\noindent\textbf{Question.} I take a planar six-membered ring as a model of one hexagon of a honeycomb two-dimensional channel. In an atom-centred basis each atom borrows functions from the other five, and the resulting energy lowering, the intramolecular superposition error, depends on the shape of the ring. How does its contribution $k$ to the out-of-plane force constant respond when I change the bond length, the ghost exponent, the atom's own exponent, the set of ghosts or the puckering path?

\medskip\noindent\textbf{Lowering of one atom.} I use atomic units and real functions. Atom $A$ has one electron, a Hamiltonian $h$ and one normalised basis function $\chi$, with $E=\langle\chi|h|\chi\rangle$. Every other site $B$ supplies a normalised ghost function $g_B$, without nucleus or electron. I orthogonalise it to $A$ as $\tilde g_B=g_B-S_{AB}\chi$, with $S_{AB}=\langle\chi|g_B\rangle$. If $\tilde H$ and $\tilde S$ are the Hamiltonian and overlap matrices of the $\tilde g_B$, the coupling vector $r$ and the matrix $M=\tilde H-E\tilde S$ have the elements
\begin{equation}\label{eq:rM}
r_B=\langle g_B|h-E|\chi\rangle,\qquad
M_{BC}=\langle g_B|h-E|g_C\rangle-S_{AB}r_C-S_{AC}r_B .
\end{equation}
The function $\chi+\sum_Bc_B\tilde g_B$ has the energy $E+(2c^Tr+c^TMc)/(1+c^T\tilde Sc)$. To second order in $c$, and for positive definite $M$, the minimum lies at $c=-M^{-1}r$, and the lowering is
\begin{equation}\label{eq:second}
\Delta^{(2)}=r^T(\tilde H-E\tilde S)^{-1}r .
\end{equation}

To split it, I define $u_B=r_B/\sqrt{M_{BB}}$ and a matrix $X$ with zero diagonal and $X_{BC}=M_{BC}/\sqrt{M_{BB}M_{CC}}$. If its spectral norm $\eta$ is below 1, the geometric series gives
\begin{equation}\label{eq:split}
\Delta^{(2)}=u^T(1+X)^{-1}u=\sum_B\delta_B-\sum_{B\ne C}u_BX_{BC}u_C+\dots,\qquad \delta_B=u_B^2 .
\end{equation}
Here $\delta_B$ is the second-order lowering by ghost $B$ alone, the atomic counterpoise term. The eigenvalues of $(1+X)^{-1}$ lie between $1/(1+\eta)$ and $1/(1-\eta)$, so
\begin{equation}\label{eq:bound}
\Bigl|\Delta^{(2)}-\sum_B\delta_B\Bigr|\le\frac{\eta}{1-\eta}\sum_B\delta_B .
\end{equation}

\medskip\noindent\textbf{Model.} I assume a hydrogenic $h$ of unit nuclear charge, an s Gaussian $\chi$ of exponent $a=0.3$, s Gaussian ghosts of independent exponent $b=1.5$, and a bond length $d=2.6$. Each site plays the part of $A$ in turn, and all numbers below belong to this model. For normalised Gaussians with exponents $p,q$ at squared separation $x$,
\begin{equation}\label{eq:gauss}
\begin{aligned}
\langle p|q\rangle&=\Bigl(\frac{2\sqrt{pq}}{p+q}\Bigr)^{3/2}e^{-mx},\qquad m=\frac{pq}{p+q},\\
\langle p|h|q\rangle&=\langle p|q\rangle\Bigl[m(3-2mx)-\frac{\mathrm{erf}(\sqrt{p+q}\,P)}{P}\Bigr],
\end{aligned}
\end{equation}
where $P$ is the distance from the nucleus to the exponent-weighted mean of the two centres. The limit $P\to0$ at $x=0$ gives $E=3a/2-2\sqrt{2a/\pi}$. Each element carries its overlap as a factor, so by Eq.~\eqref{eq:rM} the three-centre terms have the relative order of $S_{BC}=\langle g_B|g_C\rangle$ and of $S_{AB}S_{AC}$.

For a ghost at squared distance $x$ from $A$, I write $S_{AB}=Ne^{-\mu x}$ and $r_B=S_{AB}f(x)$, with $\mu=ab/(a+b)$ and $N=[2\sqrt{ab}/(a+b)]^{3/2}$. The function $f$ is the square bracket of Eq.~\eqref{eq:gauss}, at $m=\mu$ and $P=b\sqrt x/(a+b)$, minus $E$. Then
\begin{equation}\label{eq:pair}
\delta(x)=\frac{S_{AB}^2f^2}{\frac32b-\mathrm{erf}(\sqrt{2bx})/\sqrt x-E-2S_{AB}^2f}
\;\simeq\;\frac{4\mu^4N^2x^2e^{-2\mu x}}{\frac32b-E}\quad(x\to\infty).
\end{equation}
The pair part of the error is therefore cancelled by adding $\delta(x)$, a function of their distance alone, for each ordered pair of atoms, which is the form of a geometric counterpoise correction.

First, second and third neighbours give $\delta=2.94$, $0.480$ and $0.0362$ meV. The five ghosts sum to $6.870$ meV, against $6.931$ meV from Eq.~\eqref{eq:second}. With $\eta=0.023$ and positive $M_{BB}$, the matrix $M$ is positive definite and Eq.~\eqref{eq:bound} is met. Diagonalising $h$ in all six functions gives the lowering $\Delta=6.930$ meV.

\medskip\noindent\textbf{Puckering.} I place site $n$ at azimuth $n\pi/3$, radius $\rho$ and height $(-1)^nz$. Rigid bonds require $\rho^2=d^2-4z^2$, so the squared distances to the three kinds of neighbour are $d^2$, $3d^2-12z^2$ and $4d^2-12z^2$. I define the error of the ring as $U=-6\Delta$ and set $k=\partial^2U/\partial z^2$ at $z=0$. With a prime for $\partial/\partial x$, the pair sum gives
\begin{equation}\label{eq:k}
k_{\rm pair}=144\,[\,2\delta'(3d^2)+\delta'(4d^2)\,].
\end{equation}
The bonded pairs drop out. The non-bonded pairs approach each other where $\delta'<0$, so the error favours puckering: $k_{\rm pair}=-184$ meV\,\AA$^{-2}$. A ring whose error-free force constant on this path is $k_0>0$ becomes spuriously non-planar when $k_0+k<0$.

\medskip\noindent\textbf{Predictions.} To estimate ratios I keep the second neighbours and the tail of Eq.~\eqref{eq:pair}, for which $\delta'\simeq-2\mu\delta$. This makes $|k|$ proportional to
\begin{equation}\label{eq:T}
T=\frac{\mu^5d^4N^2e^{-6\mu d^2}}{\frac32b-E}.
\end{equation}
At the reference point $6\mu d^2=10.1$, which exceeds 5, so $\mu^5e^{-6\mu d^2}$ falls as $\mu$ grows. Each change starts from the reference point, and the new parameter values are assumed too.

\emph{1. Longer bonds, $d=2.7$.} The logarithmic slope $\partial\ln T/\partial\ln d=4-12\mu d^2$ is negative. I expect $|k|$ to fall to $0.53$ of its reference value.

\emph{2. More diffuse ghosts, $b=1.0$.} Both $\mu$ and the denominator decrease, and $N$ increases because $b$ moves towards $a$. All three changes raise $T$, and I expect $|k|$ to grow by a factor of $2.9$.

\emph{3. A tighter own function, $a=0.35$.} The isolated atom gets worse, since $E$ rises from $-0.4240$ to $-0.4191$. But $\mu$ increases, and $\mu^5e^{-6\mu d^2}$ is multiplied by $0.48$, which outweighs the factor $1.16$ in $N^2$. I expect $|k|$ to fall to $0.56$ of its reference value.

\emph{4. No ghosts on the bonded neighbours.} The pair sum for the lowering drops to $0.15$ of its value, yet Eq.~\eqref{eq:k} is unchanged, so the response of $k$ comes from the terms beyond pairs. Let 1 and 2 be adjacent first and second neighbours of $A$. Their cross term $-2u_1X_{12}u_2$ in Eq.~\eqref{eq:split} is linear in $u_2$, while $\delta_2$ is quadratic. At fixed $u_1$ and $X_{12}$ their slopes stand in the ratio
\begin{equation}\label{eq:xi}
\xi=-X_{12}\,u_1/u_2=0.033.
\end{equation}
Deleting the bonded ghosts removes this term, so I expect $|k|$ to fall by the factor $1-\xi$.

\emph{5. Puckering at fixed radius, $\rho=d$.} The squared distances become $d^2+4z^2$, $3d^2$ and $4d^2+4z^2$, so that
\begin{equation}\label{eq:kfix}
k_{\rm pair}=-48\,[\,2\delta'(d^2)+\delta'(4d^2)\,].
\end{equation}
The bonds now stretch, and I keep their term for the estimate. The function $f$ has a zero at $x_0=5.17$, below $d^2=6.76$. Taking $\delta\propto(x-x_0)^2e^{-2\mu x}$ gives $\delta'(d^2)\approx\delta(d^2)\,[2/(d^2-x_0)-2\mu]$, which is positive. Stretching a bond thus increases the borrowing, and I expect $k$ to stay negative and grow by a factor of $4.2$.

\medskip\noindent\textbf{Calculation.} Equation~\eqref{eq:bound} bounds the energy and leaves its curvature open. I therefore also compute $k$ from the lowest root of the generalised eigenvalue problem built from Eq.~\eqref{eq:gauss}, using a difference quotient in $z^2$. The first three numerical columns are ratios to the reference case.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & Estimate & Pair sum & Diagonalisation & $k$ (meV\,\AA$^{-2}$) & $k/k_{\rm pair}$\\
\hline
Reference & 1 & 1 & 1 & $-191$ & $1.037$\\
1. Longer bonds & $0.525$ & $0.577$ & $0.579$ & $-110$ & $1.041$\\
2. Diffuse ghosts & $2.94$ & $2.73$ & $2.85$ & $-544$ & $1.085$\\
3. Tighter $\chi$ & $0.557$ & $0.687$ & $0.718$ & $-137$ & $1.084$\\
4. No bonded ghosts & $0.967$ & 1 & $0.971$ & $-185$ & $1.008$\\
5. Fixed radius & $4.16$ & $4.70$ & $4.50$ & $-858$ & $0.995$\\
\hline
\end{tabular}
\end{center}

All five responses have the predicted direction. The largest deviation from the diagonalisation ratios is $22$\,\% for the estimates and $4.4$\,\% for the pair sums. Change 3 shows that a poorer atomic energy can go with a smaller spurious curvature.

Changes 2 and 3 raise both $\xi$ and $k/k_{\rm pair}$. In change 2 the overlap of adjacent ghosts grows from $0.0063$ to $0.034$, and $\xi$ reaches $0.066$. In change 3 that overlap is unchanged, but $u_1/u_2$ grows from $2.5$ to $6.2$, and $\xi$ reaches $0.084$.

In the rigid-bond cases, a counterpoise sum over non-bonded pairs leaves at most $7.8$\,\% of the spurious curvature. At fixed radius the non-bonded pairs contribute $2.5$ meV\,\AA$^{-2}$, opposite in sign to $k$, so on that path the correction has to include the bonded pairs.

The bond length $d$ acts differently on the two paths, as the plot of the pair sums, Eqs.~\eqref{eq:k} and \eqref{eq:kfix}, shows for $a=0.3$ and $b=1.5$; the points are the diagonalisation results for the reference case and changes 1 and 5. With rigid bonds $k_{\rm pair}$ is negative over the whole range shown and weakens steadily as the ring grows. At fixed radius it follows the slope of the bonded term $\delta(d^2)$ and changes sign twice, close to the zero of $f$ at $d=\sqrt{x_0}=2.27$ and close to the maximum of $\delta$, so on that path the error favours puckering only between these two lengths.

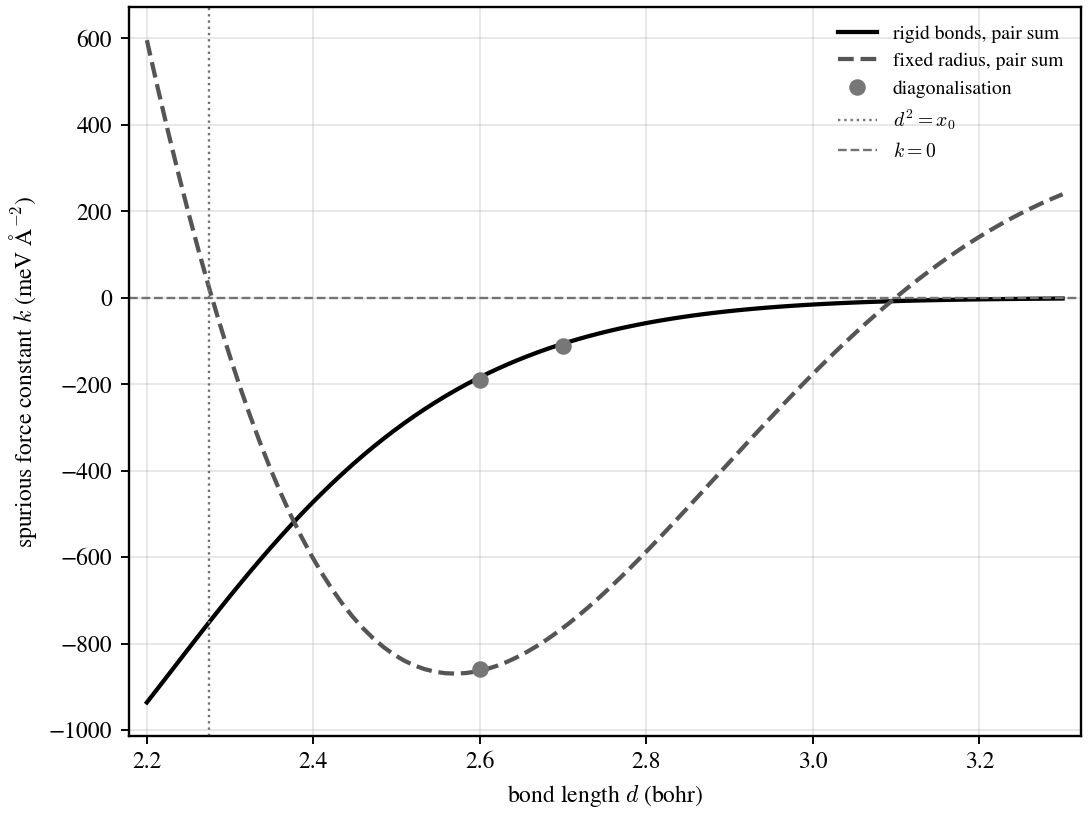

